THE SHARED EMBEDDING POTENTIAL OF PARTITION DENSITY FUNCTIONAL THEORY

Problem

A finite Al(111) slab with N electrons has the ground-state density ρ(r). Its nuclei are divided into a cluster A and an environment B, with nuclear potentials v_A and v_B, so that the slab potential is v = v_A + v_B. The fragments receive N_A > 0 and N_B > 0 electrons, with N_A + N_B = N. A function v_p(r) is called a shared potential, or partition potential, if ground states of the fragments in the potentials v_A + v_p and v_B + v_p have densities that obey

ρ_A(r) + ρ_B(r) = ρ(r).   (1)

By two different methods, (a) show that v_p is unique up to a constant, (b) find the functional that it maximises, (c) find the condition for the optimal N_A, and (d) find the behaviour of v_p at a nucleus. State what each route assumes, and check the results on a model.

Conventions

Hartree atomic units are used. The electrons are non-relativistic, the nuclei are fixed point charges, and the repulsion between nuclei is omitted. The index α stands for A or B, and an integral without limits runs over r.

H[u] is the Hamiltonian of interacting electrons in the external potential u. Its lowest eigenvalue for M electrons is E(M, u), with E(0, u) = 0. For an electron number ν = M + ω with 0 ≤ ω < 1, a state is a mixture Γ with weight 1 − ω on M-electron states and weight ω on (M + 1)-electron states. The lowest energy of such a mixture is

E(ν, u) = (1 − ω) E(M, u) + ω E(M + 1, u).   (2)

It is reached when every wavefunction in the mixture is a ground state for its own electron number. We write E_α[u] = E(N_α, u). A mixture of density n has energies in two potentials that are related by

Tr ΓH[u′] = Tr ΓH[u] + ∫(u′ − u) n.   (3)

The chemical potentials μ_α⁻ and μ_α⁺ are the left and right slopes of E(ν, u) in ν at ν = N_α, with u = v_α + v_p held fixed. At an integer N_α = M,

μ_α⁻ = E(M, u) − E(M − 1, u),   μ_α⁺ = E(M + 1, u) − E(M, u).   (4)

For N_α strictly between M and M + 1, both slopes equal E(M + 1, u) − E(M, u), which is written μ_α.

For a trial potential w, define

W[w] = Σ_α E_α[v_α + w] − ∫wρ.   (5)

The fragment energy E_f is the sum of the energies of the embedded fragment states, each taken in its own nuclear potential. By (3) and (1),

E_f = Σ_α (E_α[v_α + v_p] − ∫v_p ρ_α) = W[v_p].   (6)

Optimising N_A means minimising E_f. When N_A varies we put x = N_A and N_B = N − x, and write W[w; x], v_p(x) and E_f(x).

Adding a constant c to w raises each E_α by cN_α and raises ∫wρ by cN. It therefore leaves W and the densities unchanged, and it shifts all chemical potentials by the same c.

Common premises

P1. The system lies in a bounded, connected box, and the wavefunctions vanish on its walls. All potentials are real, local, independent of spin and square-integrable. The spectra are then discrete, and ground states exist.

P2. The spin-summed |Ψ|² of a ground state is positive for almost all configurations of the electrons (unique continuation).

P3. A shared potential exists for the given N_A. For part (c), it exists for every x in an open interval J inside 0 < x < N, and E_f is minimised over J.

P4. For part (c), E(ν, v_α + v_p) is convex in ν. In particular μ_α⁻ ≤ μ_α⁺.

P5. For part (d), ρ is positive at the nucleus considered.

Lemma. Let Ψ be a ground state of M ≥ 1 electrons. If Σ_i Δ(r_i) Ψ = CΨ with a constant C, then the function Δ is constant.

Proof. By P2 we may divide by Ψ, so Σ_i Δ(r_i) = C almost everywhere. Holding r_2, …, r_M fixed and varying r_1 shows that Δ is constant almost everywhere.

Results to be derived

(a) For given N_A and N_B, two shared potentials differ by a constant.

(b) W is concave, and its maximisers are the potentials v_p + c.

(c) N_A minimises E_f if and only if there is a number μ with

μ_α⁻ ≤ μ ≤ μ_α⁺ for α = A and B.   (7)

For non-integer N_A this is the equality μ_A = μ_B. For integer N_A it says that the two intervals of chemical potential overlap.

(d) Let a nucleus of charge Z at R belong to A, and let s = |r − R|. Then

s v_p(r) → −Z ρ_B(R)/ρ(R) as s → 0.   (8)

For a nucleus of B, exchange the labels A and B.

ROUTE I. VARIATIONAL INEQUALITIES AND THE CUSP THEOREM

Step 1. The Rayleigh–Ritz excess.

Let v_p be a shared potential, with fragment ground states Γ_α of densities ρ_α. Use Γ_α as a trial state in another potential v_α + w. By (3), its energy lies above the ground-state energy by

g_α = E_α[v_α + v_p] + ∫(w − v_p) ρ_α − E_α[v_α + w].   (9)

The Rayleigh–Ritz principle gives g_α ≥ 0.

Suppose that g_α = 0. Then every wavefunction in Γ_α is a ground state in both potentials. Since N_α > 0, one of them, Ψ, has at least one electron. Subtracting its two Schrödinger equations removes the kinetic energy, the electron repulsion and v_α, and leaves

Σ_i [w(r_i) − v_p(r_i)] Ψ = CΨ,

where C is the difference of the two eigenvalues. By the lemma, w − v_p is constant. Conversely, a constant w − v_p gives g_α = 0. Hence g_α > 0 whenever w − v_p is not constant.

Step 2. Uniqueness.

Let v_p′ be a second shared potential for the same electron numbers, with fragment densities ρ_α′, and put Δ = v_p′ − v_p. Apply (9) in both directions:

g_α = E_α[v_α + v_p] + ∫Δ ρ_α − E_α[v_α + v_p′],

g_α′ = E_α[v_α + v_p′] − ∫Δ ρ_α′ − E_α[v_α + v_p].

The energies cancel in the sum, so g_α + g_α′ = ∫Δ (ρ_α − ρ_α′). The same Δ appears for both fragments, because they share the potential. Summing over α and using (1) for each set of densities gives

Σ_α (g_α + g_α′) = ∫Δ (ρ − ρ) = 0.   (10)

No term on the left is negative, so each is zero. By Step 1, Δ is constant. This proves (a).

Step 3. Concavity and the maximum.

Take w = λw_1 + (1 − λ)w_2 with 0 ≤ λ ≤ 1, and let Γ be a ground state of fragment α in v_α + w. The Hamiltonian is affine in the potential, so

E_α[v_α + w] = λ Tr ΓH[v_α + w_1] + (1 − λ) Tr ΓH[v_α + w_2]

≥ λ E_α[v_α + w_1] + (1 − λ) E_α[v_α + w_2].

Each E_α is thus concave. The last term of (5) is linear in w, so W is concave.

Now sum (9) over α. With (1) and (5),

W[v_p] − W[w] = g_A + g_B ≥ 0.   (11)

By Step 1, equality holds if and only if w − v_p is constant. This proves (b). Together with (6) it gives

E_f(x) = W[v_p(x); x] = max over w of W[w; x].   (12)

Step 4. The optimal electron numbers.

First suppose that (7) holds at x. By P4, the line of slope μ through the point ν = N_α lies nowhere above the energy curve:

E(ν, v_α + v_p(x)) ≥ E(N_α, v_α + v_p(x)) + μ(ν − N_α).

Take any y in J. Put ν = y for A and ν = N − y for B, and add. The terms μ(y − x) and μ(x − y) cancel, so W[v_p(x); y] ≥ W[v_p(x); x]. With (12),

E_f(y) ≥ W[v_p(x); y] ≥ W[v_p(x); x] = E_f(x).

Condition (7) is therefore sufficient for a minimum.

For the converse, assume that the additive constants can be chosen so that the energies E(M, v_α + v_p(y)) are continuous in y. Let x minimise E_f. Take y = x + δ, with δ > 0 so small that no integer lies strictly between x and y. The minimum property and (12) give

W[v_p(y); y] = E_f(y) ≥ E_f(x) ≥ W[v_p(y); x].

The two outer terms contain the same potential. They differ by the transfer of δ electrons from B to A, and (2) is linear over this transfer. Their difference is thus

δ(μ_A⁺ − μ_B⁻) ≥ 0,

with the slopes taken at the electron numbers x and N − x in the potential v_p(y). Divide by δ and let δ → 0. Repeating the argument for a transfer from A to B gives the pair of inequalities

μ_A⁺ ≥ μ_B⁻,   μ_B⁺ ≥ μ_A⁻.   (13)

By P4 we also have μ_A⁺ ≥ μ_A⁻ and μ_B⁺ ≥ μ_B⁻. The larger of the two left slopes therefore does not exceed the smaller of the two right slopes, and any μ between these satisfies (7). This proves (c).

Step 5. The nuclear singularity.

Assume that v_p is a bounded function plus Coulomb terms centred on the nuclei. Near the nucleus at R,

v_p = −ζ/s + a bounded function,

with an unknown ζ that may have either sign or vanish.

Kato's cusp theorem applies to potentials of this form. If the Coulomb term at R is −Z′/s, the spherical average of the density n of an eigenstate about R has the slope −2Z′n(R) at s = 0. The relation is linear in n, so it holds for mixtures too.

The slab has Z′ = Z. Fragment A has Z′ = Z + ζ. Fragment B has no nucleus at R, so it has Z′ = ζ. Taking the spherical average of (1) and its slope at s = 0 gives

−2(Z + ζ) ρ_A(R) − 2ζ ρ_B(R) = −2Z [ρ_A(R) + ρ_B(R)].

The terms in Zρ_A(R) cancel, which leaves ζρ(R) = Zρ_B(R). By P5,

ζ = Z ρ_B(R)/ρ(R).   (14)

This proves (d). It follows that 0 ≤ ζ ≤ Z, and that v_p is bounded near R if and only if the density of the environment vanishes at R.

ROUTE II. LINEAR RESPONSE AND THE LOCAL ENERGY BALANCE

Work in a convex set K of potentials w that contains the shared potentials considered. Assume that throughout K the ground level of H[v_α + w] is non-degenerate apart from its spin multiplicity, for each electron number that occurs. The members of a spin multiplet have the same density, and a spin-independent perturbation does not couple them. Non-degenerate perturbation theory therefore applies, and each w in K defines one summed density

σ[w] = ρ_A[w] + ρ_B[w].

Step 1. The sign of the response.

Consider M ≥ 1 electrons with ground state |0⟩ of energy E_0 and excited states |k⟩ of energies E_k > E_0. Add λΔ(r) to the potential, and write D = Σ_i Δ(r_i). First-order perturbation theory gives

dE_0/dλ = ⟨0|D|0⟩ = ∫Δ n,   (15)

and the state changes at the rate −Σ_k |k⟩⟨k|D|0⟩/(E_k − E_0).

Define the response operator χ_M by dn/dλ = χ_M Δ, and write (f, g) for ∫fg. Inserting the change of the state into the derivative of ⟨0|D|0⟩ gives

d²E_0/dλ² = (Δ, χ_M Δ) = −2 Σ_k |⟨k|D|0⟩|²/(E_k − E_0) ≤ 0.   (16)

If the sum vanishes, D|0⟩ has no component along any excited state. It has none along the other members of the multiplet either, so it is proportional to |0⟩. The lemma then makes Δ constant.

The response χ_α of a fragment is the sum of the responses for M and M + 1 electrons with the weights of (2), and the state without electrons contributes zero. The response of σ is χ = χ_A + χ_B. No weight is negative, and each fragment has positive weight on a state with electrons. Hence

(Δ, χΔ) < 0 for every non-constant Δ.   (17)

Step 2. Uniqueness.

Join a shared potential v_p to another potential v_p + Δ of K by the line w_λ = v_p + λΔ, with 0 ≤ λ ≤ 1. Along it, dσ/dλ = χ(λ)Δ, where χ(λ) is the response at w_λ. Multiply by Δ and integrate over r and λ:

(Δ, σ[v_p + Δ] − σ[v_p]) = ∫₀¹ (Δ, χ(λ)Δ) dλ.   (18)

If v_p + Δ is also a shared potential, both summed densities equal ρ and the left side is zero. By (17), the right side is negative unless Δ is constant. This proves (a) within K.

Step 3. Concavity and the maximum.

Along any line w + λΔ in K, equations (5), (15) and (16) give

dW/dλ = (Δ, σ − ρ),   d²W/dλ² = (Δ, χΔ) ≤ 0.   (19)

The second relation shows that W is concave. The first shows that its gradient is the density mismatch σ − ρ, which vanishes at v_p. Taylor's formula with the integral remainder then has no linear term:

W[v_p + Δ] − W[v_p] = ∫₀¹ (1 − λ)(Δ, χ(λ)Δ) dλ.   (20)

By (17), this is negative for every non-constant Δ. This proves (b) within K.

Step 4. The optimal electron numbers.

Assume that v_p(x) is continuous in x and differentiable between integers, and put q = dv_p/dx. For non-integer x, differentiate E_f(x) = W[v_p(x); x]. The explicit dependence on x gives μ_A − μ_B, since N_A rises as N_B falls. The dependence through the potential gives (q, σ − ρ), which is zero by (1). Thus

dE_f/dx = μ_A − μ_B.   (21)

To find the curvature, introduce the Fukui function f_α = ∂ρ_α/∂N_α at fixed potential. It is the ground-state density for M + 1 electrons minus that for M electrons, where M is the integer below N_α. The slab density does not depend on x, so differentiating (1) gives

f_A − f_B + χq = 0.   (22)

Each μ_α is a difference of two ground-state energies, so (15) gives dμ_α/dx = (f_α, q). Combining this with (21), (22) and (17),

d²E_f/dx² = (f_A − f_B, q) = −(q, χq) ≥ 0.   (23)

At an integer x, take the limits of (21) from the two sides. Just above the integer, A has gained charge and B has lost some. Just below it, the reverse holds. Therefore

right slope of E_f = μ_A⁺ − μ_B⁻,   left slope of E_f = μ_A⁻ − μ_B⁺.   (24)

The slope jumps by (μ_A⁺ − μ_A⁻) + (μ_B⁺ − μ_B⁻), which is not negative by P4. With (23), the slope never decreases, so the continuous function E_f is convex on J.

A convex function has a minimum at x if and only if its left slope is at most zero and its right slope is at least zero. For non-integer x, (21) turns this into μ_A = μ_B. For integer x, (24) turns it into μ_A⁻ ≤ μ_B⁺ and μ_B⁻ ≤ μ_A⁺, which says that the two intervals overlap. This proves (c).

Step 5. The nuclear singularity.

For an eigenstate Ψ of M electrons with energy E in a potential u, separate the terms of electron 1:

H[u] = −½∇_1² + u(r_1) + H′.

Here H′ contains the repulsion between electron 1 and the others, and the Hamiltonian of those others. Multiply the Schrödinger equation by MΨ* and take the real part. Then sum over all spins and integrate over r_2, …, r_M at fixed r_1 = r. The kinetic term is rewritten with the identity

−½ Re(Ψ*∇_1²Ψ) = −¼∇_1²|Ψ|² + ½|∇_1Ψ|².

The result is a local energy balance for the density n:

¼∇²n = u n + h,   (25)

h(r) = M Σ_spins ∫ [½|∇_1Ψ|² + Re Ψ*(H′ − E)Ψ] dr_2 … dr_M.

Equation (25) is linear in n and h, so it holds for mixtures with the weighted sums of both. Write it for the slab and for the two fragments:

¼∇²ρ = (v_A + v_B) ρ + h_slab,

¼∇²ρ_A = (v_A + v_p) ρ_A + h_A,

¼∇²ρ_B = (v_B + v_p) ρ_B + h_B.

Subtract the last two equations from the first. The Laplacians cancel by (1). Solving for v_p where ρ > 0 gives

v_p = (v_A ρ_B + v_B ρ_A)/ρ + (h_slab − h_A − h_B)/ρ.   (26)

Assume that the densities are continuous at R, and that s h → 0 as s → 0 for each of the three functions h. Multiply (26) by s. Since the nucleus belongs to A, we have s v_A → −Z and s v_B → 0. With P5, the one surviving term is

s v_p → −Z ρ_B(R)/ρ(R).

This proves (d).

WHAT EACH ROUTE ASSUMES

Both routes rest on P1 to P5 and on the mixtures (2) for fractional electron numbers. Both take the existence of v_p as a premise, and both obtain the strictness needed for uniqueness from P2 through the lemma. Part (d) uses in both routes that ρ belongs to an eigenstate, or a mixture of eigenstates, in the potential v_A + v_B. Parts (a) to (c) use ρ as a fixed target and need no such property.

Route I needs nothing further for (a) and (b). The inequality g_α ≥ 0 holds for any ground state, so degenerate levels are allowed, and the conclusions cover all potentials admitted by P1. In (c), sufficiency needs nothing further, while necessity needs the continuity of the fragment energies along v_p(x). In (d), the Coulomb form of the singularity is assumed, and Kato's theorem fixes its coefficient.

Route II needs ground levels that are non-degenerate apart from spin throughout K, and its proofs of (a) and (b) cover that set. For (c) it needs v_p(x) to be continuous, and differentiable between integers. In return it gives the curvatures (19) and (23) of W and E_f. In (d), it assumes continuous densities and s h → 0, and the 1/s form of the singularity follows from (26).

CHECK ON A MODEL

Represent the cluster by site 1 and the environment by site 2, coupled by a hopping matrix element −t. Integrals become sums over the two sites. Take N = 2, v_A = (−V_A, 0) and v_B = (0, −V_B), and let M electrons have the repulsion energy UM(M − 1)/2. The assumed parameters are t = 1 eV, V_A = 3 eV and V_B = 2 eV, with either U = 1 eV or U = 3 eV. The numbers below are those of this model.

For site energies (u_1, u_2), put d = (u_2 − u_1)/2 and S = √(t² + d²). The lower orbital has the energy ε = (u_1 + u_2)/2 − S. Its weight on site 1 exceeds that on site 2 by p = d/S. The repulsion depends on M alone and leaves the orbital unchanged, so the energies for one and two electrons are ε and 2ε + U.

Fix the additive constant by writing w = (−η, η). The whole system has d_0 = (V_A − V_B)/2, and the fragments have

d_A = η + V_A/2,   ε_A = −V_A/2 − S_A,

d_B = η − V_B/2,   ε_B = −V_B/2 − S_B.

For 0 < x < 2, equation (5) becomes

W = x ε_A + (2 − x) ε_B + U|x − 1| + 2ηp_0.

Its derivatives are

dW/dη = 2p_0 − x p_A − (2 − x) p_B,

d²W/dη² = −κ,   κ = t²[x/S_A³ + (2 − x)/S_B³] > 0.

The condition dW/dη = 0 is the density condition (1). The sum x p_A + (2 − x) p_B rises strictly from −2 to 2 as η runs over the real line. It therefore equals 2p_0 at one value of η, and this value maximises W, in agreement with (a) and (b).

At x = 1 the solution is η = 0.968 eV for either U, with ε_A = -4.163 eV and ε_B = -2.001 eV. By (4), the interval of chemical potentials of fragment α runs from ε_α to ε_α + U.

For U = 1 eV, the right slope (24) at x = 1 is -1.162 eV. It is negative, so charge moves to the cluster. For 1 < x < 2 the chemical potentials are μ_A = ε_A + U and μ_B = ε_B. Solving μ_A = μ_B together with the density condition gives

N_A = 1.479,   η = 0.073 eV,   μ_A = μ_B = -2.364 eV.

Direct minimisation of E_f gives the same N_A. By (22), dη/dx = −(p_A − p_B)/κ, so the curvature (23) is (p_A − p_B)²/κ = 5.35 eV.

For U = 3 eV, the left and right slopes at x = 1 are -5.162 eV and 0.838 eV, so the minimum lies at N_A = 1. The interval of A runs from -4.163 eV to -1.163 eV, and that of B from -2.001 eV to 0.999 eV. The intervals overlap, as (7) requires, although neither chemical potential of A equals one of B.

The fragment energy is convex for both repulsions, with a smooth minimum at N_A = 1.479 for U = 1 eV and a minimum at the kink N_A = 1 for U = 3 eV. The curves show E_f(x) = W[v_p(x); x] for t = 1 eV, V_A = 3 eV and V_B = 2 eV, with η solved from the density condition at each x. By (24), the slope jumps by 2U at x = 1, and only for the larger U does this jump carry it through zero.

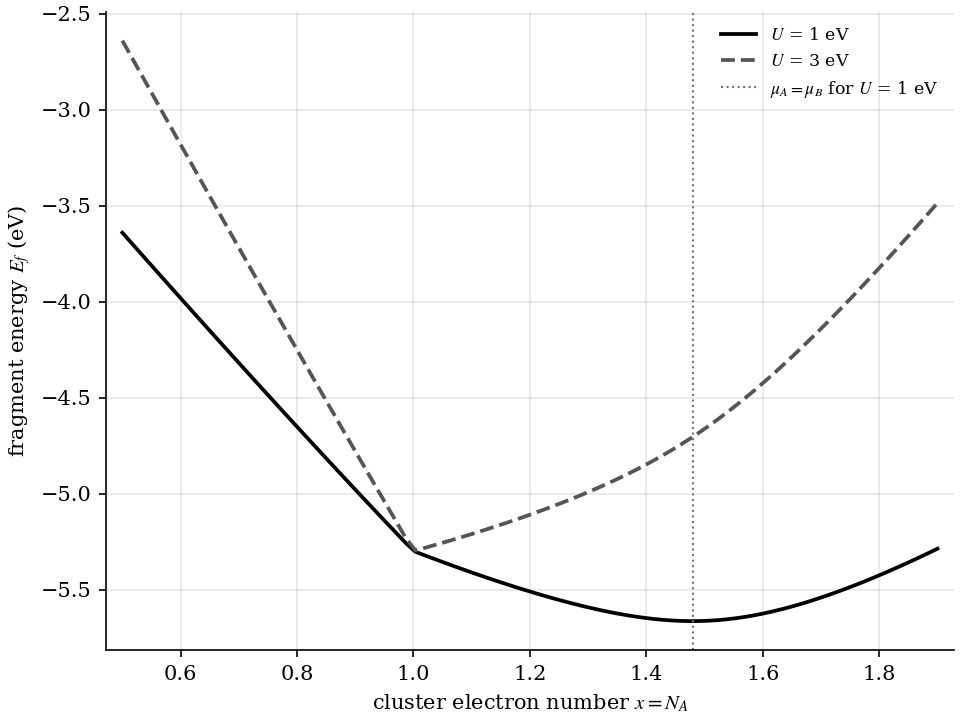

For part (d), take an aluminium nucleus of the cluster, with Z = 13, and an assumed ratio ρ_B(R)/ρ(R) = 0.002. Equation (14) gives ζ = 0.026. At this nucleus the cluster electrons feel a Coulomb term of charge Z + ζ = 13.026, and the environment electrons feel one of charge 0.026. Weighted with ρ_A(R)/ρ(R) and ρ_B(R)/ρ(R), these two charges add up to Z, which reproduces the cusp of the slab density.